# Exchange splitting and dipole strength of a particle–hole pair

I start from a closed-shell ion in the $^1S$ determinant $|0\rangle$ and move one electron from a full subshell $nl$ to an empty subshell $n'l'$, which gives the configuration $l^{4l+1}l'$. All states are built from one frozen set of orthonormal orbitals $P(r)Y_{lm}/r$, with real $P$ and Condon–Shortley phases. I diagonalise the nonrelativistic Hamiltonian inside this single configuration and add spin–orbit coupling in Problem 6. Formulas are in atomic units.

With $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$, the repulsion of two electrons is

$$v=\frac1{r_{12}}=\sum_k\frac{r_<^k}{r_>^{k+1}}\sum_q C^k_q(1)\,C^k_q(2)^*.$$

Writing $P$ and $P'$ for the radial functions of $nl$ and $n'l'$, I define

$$F^k=\iint P(r_1)^2P'(r_2)^2\frac{r_<^k}{r_>^{k+1}}\,dr_1dr_2,$$

$$G^k=\iint P(r_1)P'(r_1)\,P(r_2)P'(r_2)\frac{r_<^k}{r_>^{k+1}}\,dr_1dr_2,\qquad R=\int PP'\,r\,dr.$$

The angular matrix elements follow from the Wigner–Eckart theorem:

$$t^{kq}_{m'm}=\langle l'm'|C^k_q|lm\rangle=(-1)^{l'-m'}\begin{pmatrix}l'&k&l\\-m'&q&m\end{pmatrix}\langle l'\|C^k\|l\rangle,$$

$$A_k\equiv\langle l\|C^k\|l'\rangle^2=\langle l'\|C^k\|l\rangle^2=(2l+1)(2l'+1)\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2.$$

$A_k$ vanishes unless $l+k+l'$ is even and $|l-l'|\le k\le l+l'$.

## Problem 1. Which spin states feel the exchange?

*Write the Hamiltonian in the particle–hole basis and find the spin dependence of its interaction terms.*

**Solution.** Let $a_\alpha$ remove an electron from spin orbital $\alpha$ of $nl$, and let $b^\dagger_\beta$ create one in spin orbital $\beta$ of $n'l'$. For the determinants $|\alpha\beta\rangle=b^\dagger_\beta a_\alpha|0\rangle$ the Slater–Condon rules give

$$\langle\alpha\beta|H|\alpha'\beta'\rangle=E_*\delta_{\alpha\alpha'}\delta_{\beta\beta'}-\langle\beta\alpha'|v|\beta'\alpha\rangle+\langle\beta\alpha'|v|\alpha\beta'\rangle.\tag{1}$$

In the elements of $v$, the first label on each side belongs to electron 1. The constant $E_*$ is the energy of $|0\rangle$ plus the difference of the diagonal Fock elements of the two subshells. It is the same for all determinants, because the Fock operator of a closed shell is a spin-independent scalar.

The second term is the direct attraction between electron and hole. It conserves each of their spins and is the unit matrix in spin space.

The third term is the exchange term. It requires equal spins in $\alpha$ and $\beta$, and equal spins in $\alpha'$ and $\beta'$. In the basis $(\sigma_\alpha\sigma_\beta)=(\uparrow\uparrow,\uparrow\downarrow,\downarrow\uparrow,\downarrow\downarrow)$ its spin factor is therefore $ss^{\mathsf T}$ with $s=(1,0,0,1)^{\mathsf T}$. This matrix has eigenvalue 2 on $s$ and eigenvalue 0 on the three orthogonal vectors.

The vector $s$ corresponds to the operator $\sum_\sigma b^\dagger_{m'\sigma}a_{m\sigma}$, which commutes with the total spin and so makes a singlet from $|0\rangle$. The other three vectors form the triplet. Exchange thus acts on singlets with a factor 2 and vanishes on triplets.

## Problem 2. Which singlet does each exchange integral shift?

*Diagonalise the exchange term for general $l$ and $l'$, and evaluate it for $p^5s$, $p^5d$ and $d^9f$.*

**Solution.** I insert the multipole expansion into the last term of (1). For orbital projections $m,m'$ in the bra and $\mu,\mu'$ in the ket, its spatial part is

$$\sum_kG^k\sum_q t^{kq}_{m'm}\,\big(t^{kq}_{\mu'\mu}\big)^*.$$

Each summand is a factor for the bra times a factor for the ket. Including the spin factor, I can write the exchange operator as

$$V_x=\sum_kG^k\sum_qT^k_q|0\rangle\langle0|T^{k\dagger}_q,\qquad T^k_q=\sum_{mm'\sigma}t^{kq}_{m'm}\,b^\dagger_{m'\sigma}a_{m\sigma}.\tag{2}$$

The operator $T^k_q$ is an orbital tensor of rank $k$ and a spin scalar. Acting on the $^1S$ state it produces a singlet with $L=k$ and $M_L=q$. Coupling $l$ to $l'$ gives each $L$ once, so the configuration has just one such state. Its norm follows from the orthogonality of the 3j symbols and the sum over two spins:

$$\langle0|T^{k\dagger}_qT^{k'}_{q'}|0\rangle=\frac{2A_k}{2k+1}\,\delta_{kk'}\delta_{qq'}.\tag{3}$$

Hence (2) is a sum of mutually orthogonal projectors, with eigenvalues

$$\boxed{\Delta E_x({}^{2S+1}L)=\delta_{S0}\sum_k\delta_{Lk}\,\frac{2\langle l\|C^k\|l'\rangle^2}{2k+1}\,G^k.}\tag{4}$$

The integral $G^k$ shifts only the singlet with $L=k$. The shift is upward, since $G^k$ is a positive multiple of the Coulomb self-energy of the charge density $PP'Y_{k0}/r^2$. The direct term does not depend on spin, so (4) is also the singlet–triplet splitting at given $L$. When $l+L+l'$ is odd, singlet and triplet are degenerate.

For $l'=l\pm1$ the squared 3j symbol with $k=1$ equals $l_>/[(2l+1)(2l'+1)]$, where $l_>$ is the larger of $l$ and $l'$. Thus $A_1=l_>$, and I obtain:

| Configuration | $k$ | $A_k$ | Term | Shift |
|---|---|---|---|---|
| $p^5s$ | 1 | 1 | $^1P$ | $\frac23G^1$ |
| $p^5d$ | 1 | 2 | $^1P$ | $\frac43G^1$ |
| $p^5d$ | 3 | $\frac97$ | $^1F$ | $\frac{18}{49}G^3$ |
| $d^9f$ | 1 | 3 | $^1P$ | $2G^1$ |

In $d^9f$ the ranks 3 and 5 likewise act on $^1F$ and $^1H$.

## Problem 3. All terms of $p^5d$

*Add the direct term and find the six term energies and their weighted mean.*

**Solution.** Within a $p$ subshell the nonzero multipoles are $k=0$ and $k=2$. The monopole lowers all states by $F^0$, so I take $E_*-F^0$ as the origin. The quadrupole part of a diagonal element of (1) is $-F^2c_1(m)c_2(m')$, with

$$c_l(m)=\langle lm|C^2_0|lm\rangle=\frac{l(l+1)-3m^2}{(2l-1)(2l+3)}.$$

Removing projection $m$ and adding $m'$ gives $M_L=m'-m$. For a fixed spin state, the trace of the direct term at given $M_L$ is the sum of the direct energies of the terms with $L\ge M_L$.

| $M_L$ | Pairs $(m,m')$ | Trace in units of $F^2/35$ | Terms |
|---|---|---|---|
| 3 | $(-1,2)$ | $-2$ | $F$ |
| 2 | $(-1,1),(0,2)$ | $1+4$ | $F,D$ |
| 1 | $(-1,0),(0,1),(1,2)$ | $2-2-2$ | $F,D,P$ |

Successive differences give $-2$, $7$ and $-7$ for $F$, $D$ and $P$. Adding (4), I find

$$\begin{aligned}E({}^3P)&=-\tfrac15F^2,&E({}^1P)&=-\tfrac15F^2+\tfrac43G^1,\\E({}^3D)&=\tfrac15F^2,&E({}^1D)&=\tfrac15F^2,\\E({}^3F)&=-\tfrac2{35}F^2,&E({}^1F)&=-\tfrac2{35}F^2+\tfrac{18}{49}G^3.\end{aligned}\tag{5}$$

I average over the 60 states with weights $(2S+1)(2L+1)$. The $F^2$ contributions cancel, leaving $\bar E=\frac1{15}G^1+\frac3{70}G^3$, so that

$$E({}^1P)-\bar E=\tfrac{19}{15}G^1-\tfrac15F^2-\tfrac3{70}G^3.\tag{6}$$

## Problem 4. Where does the dipole strength go?

*For $l'=l\pm1$, find the strength of the transitions from $|0\rangle$ to each term.*

**Solution.** The dipole operator is $D_q=\sum_ir_iC^1_q(i)$. I define the total strength from one initial state $|i\rangle$ as $\mathcal S=\sum_{f,q}|\langle f|D_q|i\rangle|^2$, with $f$ running over the final configuration.

The part of $D_q$ that moves an electron from $nl$ to $n'l'$ is $R\,T^1_q$, and $T^1_q$ is the operator that appears in the $k=1$ part of (2). By (3), with a suitable phase for the final state,

$$R\,T^1_q|0\rangle=R\sqrt{\frac{2l_>}3}\;|{}^1P,M_L=q\rangle.$$

All other terms are orthogonal to this vector and receive no strength. Summing over the three values of $q$ gives

$$\boxed{\mathcal S=\mathcal S({}^1P)=2l_>R^2,\qquad E({}^1P)-E({}^3P)=\frac{2l_>}3G^1=\frac{G^1}{3R^2}\,\mathcal S.}\tag{7}$$

The state that $G^1$ raises is the state that the dipole operator creates. Both select the same sum over magnetic sublevels, because the dipole operator and the $k=1$ Coulomb multipole share the angular factor $C^1_q$. In $p^5d$, three of the 60 states carry the whole strength $4R^2$, at the distance (6) from the configuration mean.

## Problem 5. A partly filled upper subshell

*Find the total strength of $l^{4l+2}l'^N\to l^{4l+1}l'^{N+1}$ from any normalised initial state, and apply it to $4d\to4f$.*

**Solution.** Closure over the final configuration gives

$$\mathcal S_N=R^2\sum_q\langle i|T^{1\dagger}_qT^1_q|i\rangle.$$

The product contains the operators $a^\dagger_\alpha b_\beta b^\dagger_{\beta'}a_{\alpha'}$. Since the lower subshell is full, $a^\dagger_\alpha a_{\alpha'}$ acts on $|i\rangle$ as $\delta_{\alpha\alpha'}$. The remaining angular sum is again a 3j orthogonality relation:

$$\sum_{m,q}\big(t^{1q}_{m'm}\big)^*t^{1q}_{\mu'm}=\frac{l_>}{2l'+1}\,\delta_{m'\mu'}.$$

What is left is $\sum_\beta b_\beta b^\dagger_\beta$, which counts the $4l'+2-N$ vacancies of the upper subshell. Therefore

$$\mathcal S_N=2l_>R^2\,\frac{4l'+2-N}{4l'+2}.\tag{8}$$

Each vacancy contributes equally, whatever the coupling of the $N$ electrons, and $N=0$ returns the strength in (7). For $4d^{10}4f^N\to4d^94f^{N+1}$ I get $\mathcal S_N=6R^2(14-N)/14$. At fixed $R$ the total strength scales as $(14-N)/14$.

## Problem 6. Does the concentration survive spin–orbit coupling?

*Give the $p$ subshell of $p^5d$ a coupling $\xi\,\mathbf l\cdot\mathbf s$ with $\xi>0$, and take the coupling of the $d$ electron as zero. Find how the $J=1$ levels share the strength.*

**Solution.** The spin–orbit energies of a full subshell sum to zero, so the hole has the operator $H_{so}=-\xi\,\mathbf l_h\cdot\mathbf s_h$. Its eigenvalues are $-\xi/2$ for $j_h=\frac32$ and $\xi$ for $j_h=\frac12$.

At fixed $M_J$, the $J=1$ space is spanned by $^1P_1$, $^3P_1$ and $^3D_1$. It is equally spanned by $(j_h,j_d)=(\frac32,\frac52)$, $(\frac32,\frac32)$ and $(\frac12,\frac32)$. Just one of these has $j_h=\frac12$. Calling it $|w\rangle$, I have

$$H_{so}=-\frac\xi2+\frac{3\xi}2|w\rangle\langle w|.\tag{9}$$

I get the components of $w$ from the diagonal elements in the $LS$ basis. The singlet element vanishes. For the triplets the projection theorem gives

$$\langle\mathbf l_h\cdot\mathbf s_h\rangle=\frac{\langle\mathbf l_h\cdot\mathbf L\rangle}{L(L+1)}\,\frac{\langle\mathbf L\cdot\mathbf S\rangle}2=-\frac{L(L+1)-4}8,$$

where I used $\langle\mathbf l_h\cdot\mathbf L\rangle=[L(L+1)-4]/2$ and, for $J=S=1$, $\langle\mathbf L\cdot\mathbf S\rangle=-L(L+1)/2$. The diagonal elements of $H_{so}$ in the order $^1P,{}^3P,{}^3D$ are then $0,-\xi/4,\xi/4$. Comparison with (9) yields

$$w_1^2=\tfrac13,\qquad w_2^2=\tfrac16,\qquad w_3^2=\tfrac12,$$

and I choose the basis phases to make each $w_i$ positive. With $E_i$ the three term energies from (5), the matrix to diagonalise is

$$M_{ij}=\Big(E_i-\frac\xi2\Big)\delta_{ij}+\frac{3\xi}2w_iw_j.\tag{10}$$

For distinct $E_i$, the eigenvector with eigenvalue $E$ has components proportional to $w_i/(E-E_i+\xi/2)$. By Problem 4, a level's share of the strength is its $^1P$ weight:

$$f(E)=\frac{w_1^2/(E-E_1+\xi/2)^2}{\sum_iw_i^2/(E-E_i+\xi/2)^2}.\tag{11}$$

The shares sum to one, and their centroid is $\sum fE=M_{11}=E({}^1P)$ for any $\xi$.

To isolate the role of exchange I first set $G^1=0$, so that $E_1=E_2$. The vector $(1,-\sqrt2,0)/\sqrt3$ is orthogonal to $w$ and is then an eigenvector of (10). It takes one third of the strength for any $F^2$ and $\xi$, so the direct term cannot gather the strength into one state.

With exchange present, the gaps from $^1P$ to the two triplets are $\Delta_P=\frac43G^1$ and $\Delta_D=\frac43G^1-\frac25F^2$. The squared couplings are $M_{12}^2=\xi^2/8$ and $M_{13}^2=3\xi^2/8$. For $\xi\ll\Delta_P,\Delta_D$, perturbation theory to lowest order gives the share lost by the top level:

$$1-f_{\rm top}\simeq\frac{\xi^2}8\left(\frac1{\Delta_P^2}+\frac3{\Delta_D^2}\right).\tag{12}$$

## Problem 7. Radial integrals for a model $3p$–$3d$ pair

*Take hydrogenic $3p$ and $3d$ functions with a common effective charge $Z_*$. Evaluate $F^2$, $G^1$, $G^3$ and $R$.*

**Solution.** With $x=2Z_*r/3$, the radial functions normalised in $x$ are

$$u_p=\frac{x^2(4-x)e^{-x/2}}{12},\qquad u_d=\frac{x^3e^{-x/2}}{\sqrt{6!}}.$$

Each Slater integral carries the factor $2Z_*/(3\mathcal N)$, with $\mathcal N=12^2\cdot6!$. I split it into two regions according to which electron is farther out, and integrate the outer coordinate $y$ from $x$ to infinity. For $G^k$ the two regions contribute equally.

| Integral | Integrand in $y$ | Result of the $y$ integration | Weight in $x$ |
|---|---|---|---|
| $G^1$ | $y^3(4-y)e^{-y}$ | $-x^4e^{-x}$ | $2x^6(4-x)e^{-x}$ |
| $G^3$ | $y(4-y)e^{-y}$ | $(2+2x-x^2)e^{-x}$ | $2x^8(4-x)e^{-x}$ |
| $F^2$, $d$ outside | $y^3e^{-y}$ | $(x^3+3x^2+6x+6)e^{-x}$ | $x^6(4-x)^2e^{-x}$ |
| $F^2$, $p$ outside | $y(4-y)^2e^{-y}$ | $(x^3-5x^2+6x+6)e^{-x}$ | $x^8e^{-x}$ |

I multiply the last two columns and use $I_n=\int_0^\infty x^ne^{-2x}dx=n!/2^{n+1}$:

$$\begin{aligned}G^1&=\frac{4Z_*}{3\mathcal N}\,(I_{11}-4I_{10}),\\G^3&=\frac{4Z_*}{3\mathcal N}\,(I_{11}-6I_{10}+6I_9+8I_8),\\F^2&=\frac{4Z_*}{3\mathcal N}\,(I_{11}-5I_{10}+2I_9+6I_8+24I_7+48I_6).\end{aligned}$$

In units of $Z_*$ hartree, $G^1$ is 0.03418, $G^3$ is 0.02405 and $F^2$ is 0.03613. The dipole integral is

$$R=\frac3{2Z_*}\,\frac{4\cdot6!-7!}{12\sqrt{6!}}=-\frac{9\sqrt5}{2Z_*}.$$

In this model the term separations grow as $Z_*$, while the strength falls as $Z_*^{-2}$.

## Problem 8. The $3p^53d$ terms of Ca²⁺ and Ti⁴⁺

*Both ions have the closed-shell configuration $1s^22s^22p^63s^23p^6$, with nuclear charges $Z$ of 20 and 22. Use Problem 7 with $Z_*$ equal to $Z$ minus an assumed screening constant of 12. Take assumed values of $\xi$ of 0.25 eV for Ca²⁺ and 0.5 eV for Ti⁴⁺. Find the terms and the distribution of the $3p\to3d$ strength.*

**Solution.** The effective charges are 8 and 10. Because they and $\xi$ rest on assumed parameters, all numbers below belong to the model ions. Problem 7 and (7) give:

| Quantity | Ca²⁺ model | Ti⁴⁺ model |
|---|---|---|
| $F^2$ (eV) | 7.87 | 9.83 |
| $G^1$ (eV) | 7.44 | 9.30 |
| $G^3$ (eV) | 5.24 | 6.54 |
| $\mathcal S=4R^2$ (atomic units) | 6.33 | 4.05 |

I now measure energies from the $^3P$ term. In ascending order, (5) gives:

| Term | Energy above $^3P$ | Ca²⁺ model (eV) | Ti⁴⁺ model (eV) |
|---|---|---|---|
| $^3F$ | $\frac17F^2$ | 1.12 | 1.40 |
| $^1F$ | $\frac17F^2+\frac{18}{49}G^3$ | 3.05 | 3.81 |
| $^1D,{}^3D$ | $\frac25F^2$ | 3.15 | 3.93 |
| $^1P$ | $\frac43G^1$ | 9.92 | 12.40 |

The gap between $^1P$ and the $D$ terms is 2.15 times the whole spread of the other five terms. This ratio is the same for both ions, since $Z_*$ cancels. By (6), the centroid of the strength lies 7.63 eV above the configuration mean for Ca²⁺ and 9.53 eV above it for Ti⁴⁺.

Keeping the same origin, I diagonalise (10) and take the shares from (11):

| Parent term of the $J=1$ level | Ca²⁺ energy (eV) | Ca²⁺ share (%) | Ti⁴⁺ energy (eV) | Ti⁴⁺ share (%) |
|---|---|---|---|---|
| $^3P$ | -0.07 | 0.0070 | -0.14 | 0.016 |
| $^3D$ | 3.21 | 0.054 | 4.06 | 0.14 |
| $^1P$ | 9.93 | 99.94 | 12.41 | 99.84 |

The top level loses 0.0609% of the strength in Ca²⁺ and 0.159% in Ti⁴⁺. The lowest-order formula (12) gives 0.0590% and 0.151%. It scales as $(\xi/Z_*)^2$, and the assumed $\xi$ grows by a larger factor than $Z_*$ between the two ions, so the Ti⁴⁺ model loses more despite its wider gap.

How much exchange does it take to gather the strength into the top level? I plot the shares (11) of the three $J=1$ levels against $G^1/F^2$, holding $F^2$ at 9.83 eV and $\xi$ at 0.5 eV as in the Ti⁴⁺ model. As $G^1\to0$ the lowest level keeps one third and the middle level nearly all the rest; the top level takes over around $G^1=\frac3{10}F^2$, where $^1P$ crosses $^3D$, and the model ratio of 0.946 lies well beyond this crossing.

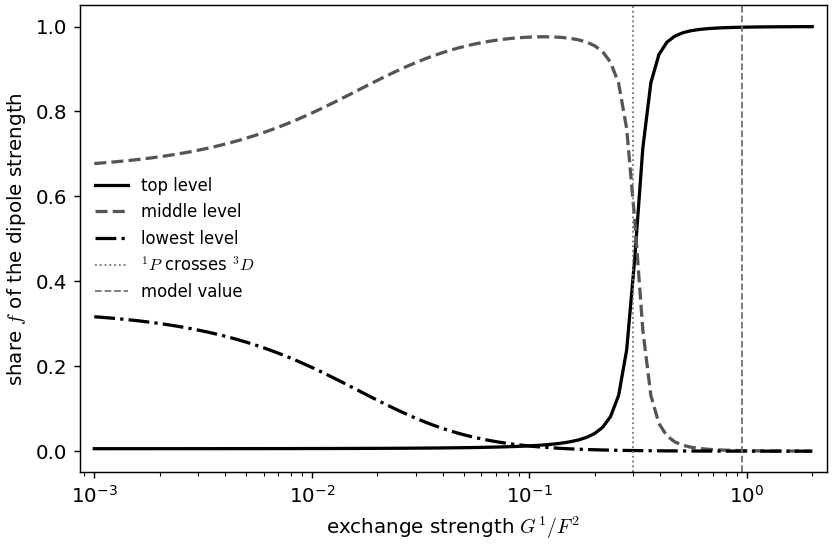

The exchange shift $\frac43G^1$ thus places $^1P$ at 9.92 eV above $^3P$ in the Ca²⁺ model and at 12.4 eV in the Ti⁴⁺ model. The level derived from it carries 99.94% and 99.84%, respectively, of the entire $3p\to3d$ strength.